# Settling time of switch on-resistance through the gate resistor

## Statement

An n-channel switch transistor is turned on by a driver that steps from a low level $V_L$ to a high level $V_H$ at $t=0$. The gate follows through a resistor with time constant $\tau$. Let $V_T$ be the threshold voltage, with $V_L<V_T<V_H$, and define

$$\Delta V=V_H-V_L,\qquad V_{ov}=V_H-V_T .$$

Here $\Delta V$ is the total gate step and $V_{ov}$ is the final overdrive. If the on-resistance is inversely proportional to the instantaneous overdrive, it enters the band within a fraction $\varepsilon>0$ of its final value, and stays there, from the time

$$\boxed{\,t_\varepsilon=\tau\ln\frac{\Delta V\,(1+\varepsilon)}{\varepsilon\,V_{ov}}\,}$$

This time is the sum of a delay to threshold and a settling time after threshold:

$$t_\varepsilon=\underbrace{\tau\ln\frac{\Delta V}{V_{ov}}}_{t_{on}}+\tau\ln\frac{1+\varepsilon}{\varepsilon}.$$

The second term depends on the tolerance and the time constant, but not on the drive levels or the threshold.

## Premises and conventions

1. Source and drain are held at a dc potential of 0 V. The gate voltage $v(t)$ is measured from this potential.
2. The gate presents a constant capacitance $C_G$ to ground and draws no dc current. It is connected to the driver through the resistor $R_G$.
3. The driver is an ideal voltage source. Before $t=0$ the gate has settled at $V_L$; for $t>0$ the driver stands at $V_H$.
4. The threshold voltage $V_T$ and the transconductance parameter $\beta$ are constant. For $v>V_T$ and a drain-source voltage $0\le V_{DS}\le v-V_T$, the drain current is
$$I_D=\beta\left[(v-V_T)V_{DS}-\tfrac12V_{DS}^2\right].$$
For $v\le V_T$ the channel does not conduct, and its resistance is counted as infinite.
5. The on-resistance $R_{on}$ is the small-signal channel resistance at $V_{DS}=0$. The radio-frequency signal is small enough not to alter it.

The tolerance is relative to the final resistance $R_f$: the condition to be met is $|R_{on}-R_f|\le\varepsilon R_f$.

## Proof

### Step 1: gate voltage

The current through the gate resistor equals the current charging the gate capacitance:

$$\frac{V_H-v}{R_G}=C_G\frac{dv}{dt}.$$

With $\tau=R_GC_G$ and the deviation $y=V_H-v$, this becomes $dy/dt=-y/\tau$. The capacitor voltage is continuous at the step, so $y(0)=V_H-V_L=\Delta V$. Hence $y=\Delta V\,e^{-t/\tau}$ and

$$v(t)=V_H-\Delta V\,e^{-t/\tau}.$$

### Step 2: overdrive and the delay to threshold

Subtracting $V_T$ gives the instantaneous overdrive

$$u(t)=v(t)-V_T=V_{ov}-\Delta V\,e^{-t/\tau}.$$

It starts at $V_L-V_T<0$ and rises steadily towards $V_{ov}>0$. It is zero when $e^{-t/\tau}=V_{ov}/\Delta V$, that is, at

$$t_{on}=\tau\ln\frac{\Delta V}{V_{ov}}.$$

Because $V_L<V_T$ implies $\Delta V>V_{ov}$, this time is positive. Up to $t_{on}$ the channel resistance is infinite and the tolerance is not met.

### Step 3: on-resistance

For $t>t_{on}$, differentiating the drain current at $V_{DS}=0$ gives

$$\frac1{R_{on}}=\left.\frac{\partial I_D}{\partial V_{DS}}\right|_{V_{DS}=0}=\beta u,
\qquad R_{on}(t)=\frac1{\beta u(t)}.$$

The final value is $R_f=1/(\beta V_{ov})$. The parameter $\beta$ cancels in the ratio:

$$\frac{R_{on}(t)}{R_f}=\frac{V_{ov}}{u(t)}
=\frac{1}{1-(\Delta V/V_{ov})\,e^{-t/\tau}} .$$

Since $u$ increases towards $V_{ov}$, this ratio decreases towards 1 and remains above 1 at every finite time. The tolerance condition therefore reduces to $R_{on}/R_f\le1+\varepsilon$.

### Step 4: inversion for the time

For $t>t_{on}$ the denominator is positive, so taking reciprocals reverses the inequality:

$$1-\frac{\Delta V}{V_{ov}}e^{-t/\tau}\ge\frac1{1+\varepsilon}.$$

Moving the terms gives

$$\frac{\Delta V}{V_{ov}}e^{-t/\tau}\le1-\frac1{1+\varepsilon}=\frac{\varepsilon}{1+\varepsilon}.$$

Both sides are positive. Taking logarithms and solving for $t$ yields

$$t\ge\tau\ln\frac{\Delta V(1+\varepsilon)}{\varepsilon V_{ov}}=t_\varepsilon .$$

Because $(1+\varepsilon)/\varepsilon>1$, this time lies after $t_{on}$, as the use of the conducting-channel formula requires. Every step is reversible, so the condition holds for all $t\ge t_\varepsilon$ and for no earlier time. This proves the statement. $\blacksquare$

## Consequences

### Resistance tolerance and overdrive tolerance

At $t_\varepsilon$ the overdrive still falls short of its final value by

$$V_{ov}-u(t_\varepsilon)=\frac{\varepsilon}{1+\varepsilon}V_{ov}.$$

The relative overdrive deficit is thus smaller than the relative resistance excess. If one waits instead until the overdrive deficit is $\varepsilon V_{ov}$, with $\varepsilon<1$, the waiting time is $\tau\ln[\Delta V/(\varepsilon V_{ov})]$. This is shorter than $t_\varepsilon$ by $\tau\ln(1+\varepsilon)$, and the resistance ratio at that time is $1/(1-\varepsilon)$, which exceeds $1+\varepsilon$.

### Different capacitances below and above threshold

Replace the constant capacitance by an incremental capacitance equal to $C_{off}$ for $v<V_T$ and $C_{on}$ for $v>V_T$, both positive. The charging equation becomes

$$R_GC(v)\frac{dv}{dt}=V_H-v.$$

The resistance still depends on $v$ alone, so the tolerance is reached at the same gate voltage

$$v_\varepsilon=V_H-\frac{\varepsilon}{1+\varepsilon}V_{ov}.$$

Separating variables and splitting the integral at $V_T$ gives

$$t_\varepsilon=R_G\left[\int_{V_L}^{V_T}\frac{C_{off}\,dv}{V_H-v}
+\int_{V_T}^{v_\varepsilon}\frac{C_{on}\,dv}{V_H-v}\right]$$

$$\phantom{t_\varepsilon}=R_G\left[C_{off}\ln\frac{\Delta V}{V_{ov}}+C_{on}\ln\frac{1+\varepsilon}{\varepsilon}\right].$$

The off-state capacitance sets the delay to threshold, and the on-state capacitance sets the subsequent settling. For $C_{off}=C_{on}=C_G$ the boxed result returns.

### A stack with a common resistor

Consider $N$ identical transistors in series in the signal path. Each has its own gate resistor $R_G$, and all these resistors are fed from the driver through one common resistor $R_C$. The premises above apply to every transistor, including the dc potential of 0 V at all source and drain nodes.

Let $i_k=C_G\,dv_k/dt$ be the charging current of gate $k$. The voltage drops from driver to gate give

$$V_H-v_k=R_Gi_k+R_C\sum_{m=1}^{N}i_m .$$

Subtracting the equations for two gates eliminates the common drop:

$$R_GC_G\frac{d(v_j-v_k)}{dt}=-(v_j-v_k).$$

All gates start at $V_L$, so every difference starts at zero and remains zero. The currents are therefore equal, their sum is $Ni_k$, and each gate obeys

$$(R_G+NR_C)C_G\frac{dv}{dt}=V_H-v,
\qquad \tau=(R_G+NR_C)C_G .$$

The total resistance of the stack is $N$ times that of one transistor at every time after $t_{on}$. The factor $N$ cancels in $R_{on}/R_f$, so the boxed formula holds for the stack with this value of $\tau$.

### Insertion loss at the settling time

Let the switch be a series resistance $R$ between a source and a load, each of resistance $Z_0$, and let $R$ be treated as constant over one signal period. For a source of fixed open-circuit amplitude, the load current is proportional to $1/(2Z_0+R)$. The load power is therefore proportional to $1/(2Z_0+R)^2$.

Let $R_f$ now denote the final resistance of the complete series path. When $R=(1+\varepsilon)R_f$, the insertion loss exceeds its final value by

$$D=20\log_{10}\frac{2Z_0+(1+\varepsilon)R_f}{2Z_0+R_f}
=20\log_{10}\left(1+\frac{\varepsilon R_f}{2Z_0+R_f}\right)$$

in decibels. Solving for the resistance tolerance that corresponds to a permitted excess $D$ gives

$$\varepsilon=\left(10^{D/20}-1\right)\left(1+\frac{2Z_0}{R_f}\right).$$

Inserted into the boxed formula, this converts a loss specification into a settling time.

## Numerical illustration: SOI antenna switch

A model silicon-on-insulator antenna switch is driven from −2.5 V to 2.5 V. The required resistance tolerance is $\varepsilon$ = 0.05, and the source and load resistances are 50 Ω each.

The following parameters are assumed for the model:

- threshold voltage $V_T$ = 0.5 V;
- number of transistors in the stack $N$ = 10;
- individual gate resistor $R_G$ = 40000 Ω;
- common resistor $R_C$ = 1000 Ω;
- constant gate capacitance per transistor $C_G$ = 3 pF;
- final resistance of the complete stack $R_f$ = 3 Ω.

The total gate step is $\Delta V$ = 5 V and the final overdrive is $V_{ov}$ = 2 V. The time constant $(R_G+NR_C)C_G$ is 150 ns.

The delay to threshold is

$$t_{on}=\tau\ln\frac{\Delta V}{V_{ov}},$$

which gives 137 ns. The settling after threshold, $\tau\ln[(1+\varepsilon)/\varepsilon]$, takes a further 457 ns. Their sum is the settling time of the on-resistance:

**$t_\varepsilon$ = 594 ns.**

At this time the gate stands at 2.40 V, the stack resistance is 3.15 Ω, and the insertion loss is 0.0126 dB above its final value.

How does the stack resistance approach its final value once the channels conduct? The figure shows the relative excess $R_{on}/R_f-1$ on a logarithmic scale against the time after the driver step, for $\tau$ = 150 ns, $\Delta V$ = 5 V and $V_{ov}$ = 2 V. The excess drops steeply just after threshold, then settles into a nearly exponential decay and crosses the tolerance $\varepsilon$ = 0.05 at $t_\varepsilon$.

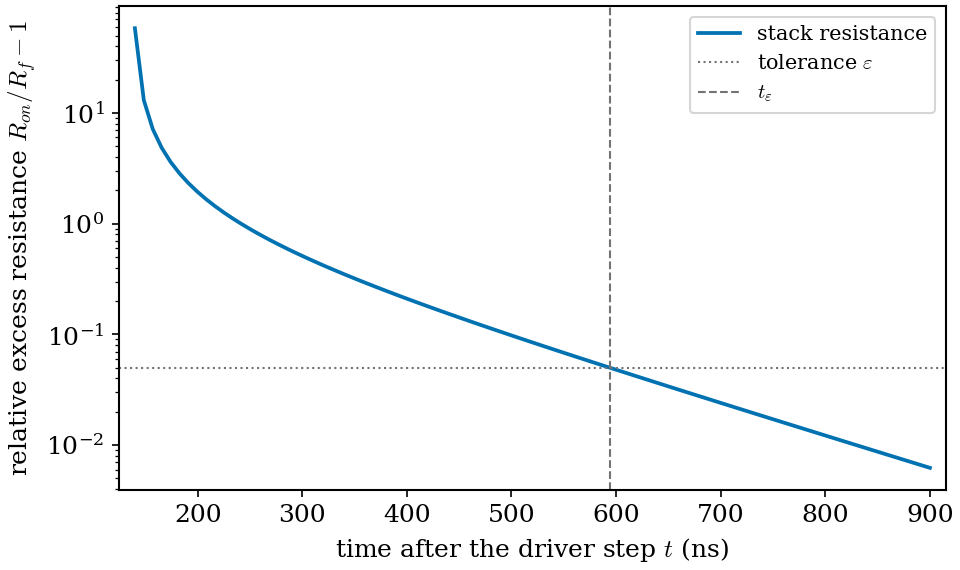

